**The system and the line under comment**

A conduction electron in a doped semiconductor meets a neutral, spherical defect cluster. The model has one isotropic band with an assumed effective mass of 0.3 $m_e$. The cluster is a square well of assumed radius $R=$ 2 nm and assumed depth $V_0=$ 25 meV. Scattering is elastic, and $\hbar k$ is the momentum measured from the band minimum.

Write $U=2m^*V/\hbar^2$ and $\psi\to e^{ikz}+f\,e^{ikr}/r$. For a real, bounded, spherical $V$ that vanishes beyond $R$, with no bound state or resonance at zero energy,

$$\mathrm{Re}f(k,0)=f_B+\sum_b\frac{(-1)^{l_b+1}(2l_b+1)C_b^2}{k^2+\kappa_b^2}+\frac{1}{2\pi^2}\,P\!\!\int_0^\infty\frac{k'^2\sigma(k')}{k'^2-k^2}\,dk' .$$

Here $f_B=-\int_0^\infty U r^2dr$ is the forward Born amplitude. Each bound level $b$ has energy $-\hbar^2\kappa_b^2/2m^*$ and a radial function $u_b$ with $\int_0^\infty u_b^2dr=1$ and $u_b\to C_be^{-\kappa_br}$. The sum counts each level once, and the factor $2l_b+1$ covers its orientations.

**The question**

The scattering length $a$ is defined by $f(0,0)=-a$. How do $a$ and the area under $\sigma(k)$ respond when

1. the well becomes a barrier of equal height,
2. the depth doubles,
3. the radius doubles at fixed $V_0R^3$,
4. the depth becomes four times as large,
5. the depth passes the value at which a p state binds?

**Comment on "by Cauchy's theorem"**

The variable for the contour is $E=k^2$. By Khuri's theorem, under the premises above, $f-f_B$ is analytic in the cut $E$ plane apart from the bound-state poles, and it vanishes at large $|E|$. Subtracting $f_B$ therefore removes the contribution of the large circle. Since $f(-k^*)=f(k)^*$, the jump across the cut $E>0$ is $2i\,\mathrm{Im}f$, and

$$f(E)-f_B=\text{poles}+\frac1\pi\int_0^\infty\frac{\mathrm{Im}f(E')}{E'-E}\,dE'.$$

The optical theorem gives $\mathrm{Im}f=k'\sigma/4\pi$, and $dE'=2k'dk'$. The product of factors is $\frac1\pi\cdot\frac{k'\sigma}{4\pi}\cdot2k'=k'^2\sigma/2\pi^2$. The real part on the cut is the principal value.

**Comment on the sign $(-1)^{l+1}$**

Near a bound level, the resolvent term of the amplitude is

$$f\simeq-\frac1{4\pi}\sum_m\frac{\langle\mathbf k|U|b\rangle\langle b|U|\mathbf k\rangle}{E+\kappa^2}.$$

Expanding the plane waves and summing over $m$ gives the numerator $4\pi(2l+1)\left[\int j_l(kr)\,U u\,r\,dr\right]^2$. The residue is taken at $k=i\kappa$. There $j_l(i\kappa r)=i^l\,i_l(\kappa r)$ with real $i_l$, so the square contributes $(-1)^l$. The radial Green function at energy $-\hbar^2\kappa^2/2m^*$ gives

$$C=-\int_0^\infty i_l(\kappa r)\,U u\,r\,dr .$$

The residue is thus $(-1)^{l+1}(2l+1)C^2$: negative for s states, positive for p states.

**Comment on "now set $k=0$"**

The principal value needs one step before the limit. Write

$$\frac{k'^2}{k'^2-k^2}=1+\frac{k^2}{k'^2-k^2}.$$

Because $P\int_0^\infty dk'/(k'^2-k^2)=0$, the second part equals $k^2\int_0^\infty[\sigma(k')-\sigma(k)]/(k'^2-k^2)\,dk'$. For this finite-range potential $\sigma$ is a smooth function of $k^2$ near zero, so the integral stays bounded and the part vanishes as $k\to0$. What remains is the sum rule

$$-a=f_B+B+X,\qquad X=\frac1{2\pi^2}\int_0^\infty\sigma\,dk>0,$$

$$B=\sum_b(-1)^{l_b+1}(2l_b+1)\frac{C_b^2}{\kappa_b^2}.$$

**Comment on the two inputs for a square well**

Let $s^2=2m^*V_0R^2/\hbar^2$. Then $f_B=s^2R/3$. At zero energy $u\propto\sin(sr/R)$ inside and $u\propto r-a$ outside. Matching $u/u'$ at $R$ gives

$$a=R\left(1-\frac{\tan s}{s}\right).$$

At the starting depth $s=$ 0.887, below the first binding threshold $\pi/2$, so $B=0$. The values are $f_B=$ 0.525 nm, $a=$ −0.768 nm and $X=$ 0.243 nm.

For small $s$, $X$ follows from the Born amplitude at momentum transfer $\hbar p$, which is $s^2R\,j_1(pR)/(pR)$. Integrating its square over angle and then over $k$ gives

$$X\simeq\frac2\pi\int_0^\infty f_B(p)^2dp=\frac{2s^4R}{15}.$$

This agrees with the second term of $-a=R(s^2/3+2s^4/15+\dots)$.

**Change 1: the well becomes a barrier**

*Reasoning.* $f_B$ changes sign, but $X$ is built from a cross-section and stays positive. Neither potential binds. In the well the two terms add; in the barrier they oppose each other. Hence $a$ turns positive at small $s$, and its magnitude falls. To second order $X$ is the same for both signs, so $a$ rises by $2s^2R/3=$ 1.05 nm.

*Calculation.* Replacing $s$ by $is$ gives $a=R(1-\tanh s/s)=$ 0.400 nm. The full rise is 1.17 nm.

**Change 2: the depth doubles**

*Reasoning.* $s^2$ doubles and so does $f_B$. The series for $X/R$ starts at $s^4$, and all its coefficients are positive, as those of $\tan s$ are. Therefore $X$ grows more than fourfold while $s<\pi/2$, and $a$ becomes more than twice as negative.

*Calculation.* With $s=$ 1.25, still below $\pi/2$, $a=$ −2.88 nm. $X$ grows by a factor of 7.53. Doubling $m^*$ at the original depth gives the same result, since $a/R$ depends on the product $m^*V_0R^2$.

**Change 3: the radius doubles at fixed $V_0R^3$**

*Reasoning.* $f_B$ depends on $V_0R^3$ and does not move. The depth falls to one eighth, so $s^2\propto V_0R^2$ halves. The leading part of $X$, proportional to $Rs^4$, halves too. The higher terms fall faster, so $X$ drops below half its old value. The scattering length moves towards zero, but $-a$ stays above $f_B$.

*Calculation.* The new value is $a=$ −0.623 nm, and $X$ is multiplied by 0.405.

**Change 4: the depth becomes four times as large**

*Reasoning.* For a well, $f_B$ and $X$ are positive. Without a bound state $a$ must be negative; a positive $a$ requires a negative $B$. Now $s=$ 1.77 lies between $\pi/2$ and $\pi$, where one s state is bound and no p state is. Near its threshold $\kappa R\to0$, the bound function lies mostly outside the well and $C^2\to2\kappa$, so $B\to-2/\kappa$. The low-energy cross-section $4\pi/(k^2+\kappa^2)$ gives $X\to1/\kappa$. The integral returns half of what the pole takes, and $a\to+1/\kappa$.

*Calculation.* With interior wave number $q$, the bound state obeys

$$q\cot qR=-\kappa,\qquad q^2+\kappa^2=\frac{s^2}{R^2},\qquad C^2=\frac{2\kappa e^{2\kappa R}\sin^2qR}{1+\kappa R}.$$

These give $1/\kappa=$ 6.42 nm and $B=$ −17.7 nm. The scattering length is $a=$ 7.45 nm, so its sign has flipped.

**Change 5: the depth passes the p threshold**

*Reasoning.* A p state binds at $s=\pi$, here at $V_0=$ 313 meV. At that depth $\tan s=0$, and $a=R$ passes through smoothly. So do $f_B$ and the s-state term. The new p term is positive. If it starts at a finite value, $X$ must drop by exactly that amount.

*Calculation.* At threshold the p function is $u\propto\sin(\pi r/R)/(\pi r/R)-\cos(\pi r/R)$ inside and $u=D/r$ outside. Normalisation gives $D^2\left(\frac1{2R}+\frac1R\right)=1$, hence $D^2=2R/3$. Just above threshold the outside function is $Ce^{-\kappa r}(1+1/\kappa r)$, so $C/\kappa\to D$. The new term starts at

$$\frac{3C^2}{\kappa^2}\to3D^2=2R .$$

The area $\int\sigma\,dk$ therefore drops by $4\pi^2R=$ 79.0 nm as the depth increases through threshold. At each fixed $k>0$ the cross-section is continuous in the depth. The lost area thus sits in a window that shrinks to $k=0$: it is the p resonance just before it binds.

Where does the cross-section lose its area when the p state binds? The plot shows $\sigma$ against $kR$ at depths of 275, 300 and 325 meV, with $R=$ 2 nm and $m^*=$ 0.3 $m_e$ held fixed. Below the threshold the resonance peak moves towards $k=0$ as the well deepens, growing taller and narrower; above the threshold this tall peak is gone.

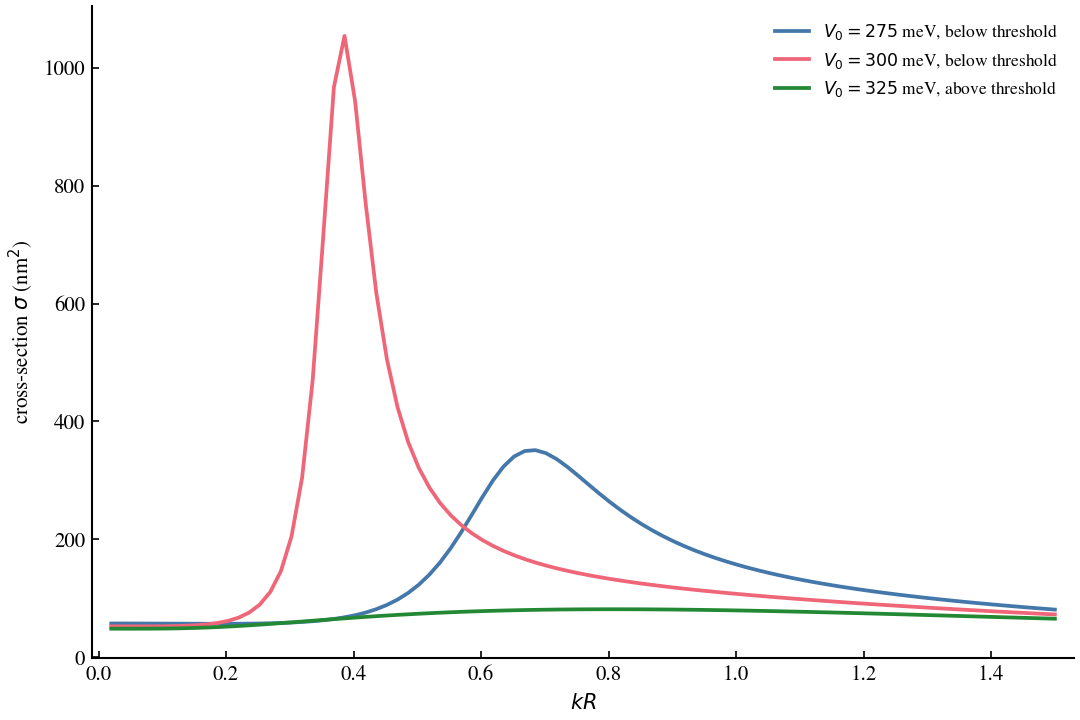

**Comment on "the reader may verify"**

The cross-section can be summed without using the sum rule. With $q^2=k^2+s^2/R^2$,

$$\tan\delta_l=\frac{q\,j_l(kR)\,j_{l+1}(qR)-k\,j_{l+1}(kR)\,j_l(qR)}{q\,y_l(kR)\,j_{l+1}(qR)-k\,y_{l+1}(kR)\,j_l(qR)},$$

$$\sigma=\frac{4\pi}{k^2}\sum_l(2l+1)\sin^2\delta_l .$$

The integral is done numerically with $l\le4$ up to $kR=2$ and with $l\le10$ from there to $kR=10$. Beyond that, the Born limit $\sigma\to\pi s^4/(2k^2)$ supplies the tail; it follows from $\int_0^\infty j_1(x)^2dx/x=1/4$. The last row below, at fourteen times the starting depth, has one s and one p level and so tests both signs in $B$.

| Depth (meV) | $f_B$ (nm) | $B$ (nm) | $a$ (nm) | $X$ from sum rule (nm) | $X$ from partial waves (nm) |
|---|---|---|---|---|---|
| 25 | 0.525 | 0 | −0.768 | 0.243 | 0.243 |
| 100 | 2.10 | −17.7 | 7.45 | 8.15 | 8.15 |
| 350 | 7.35 | −19.1 | 1.89 | 9.83 | 9.87 |

The two columns for $X$ agree within one per cent in each row. In the last row the s level contributes −27.8 nm to $B$ and the p level contributes +8.71 nm.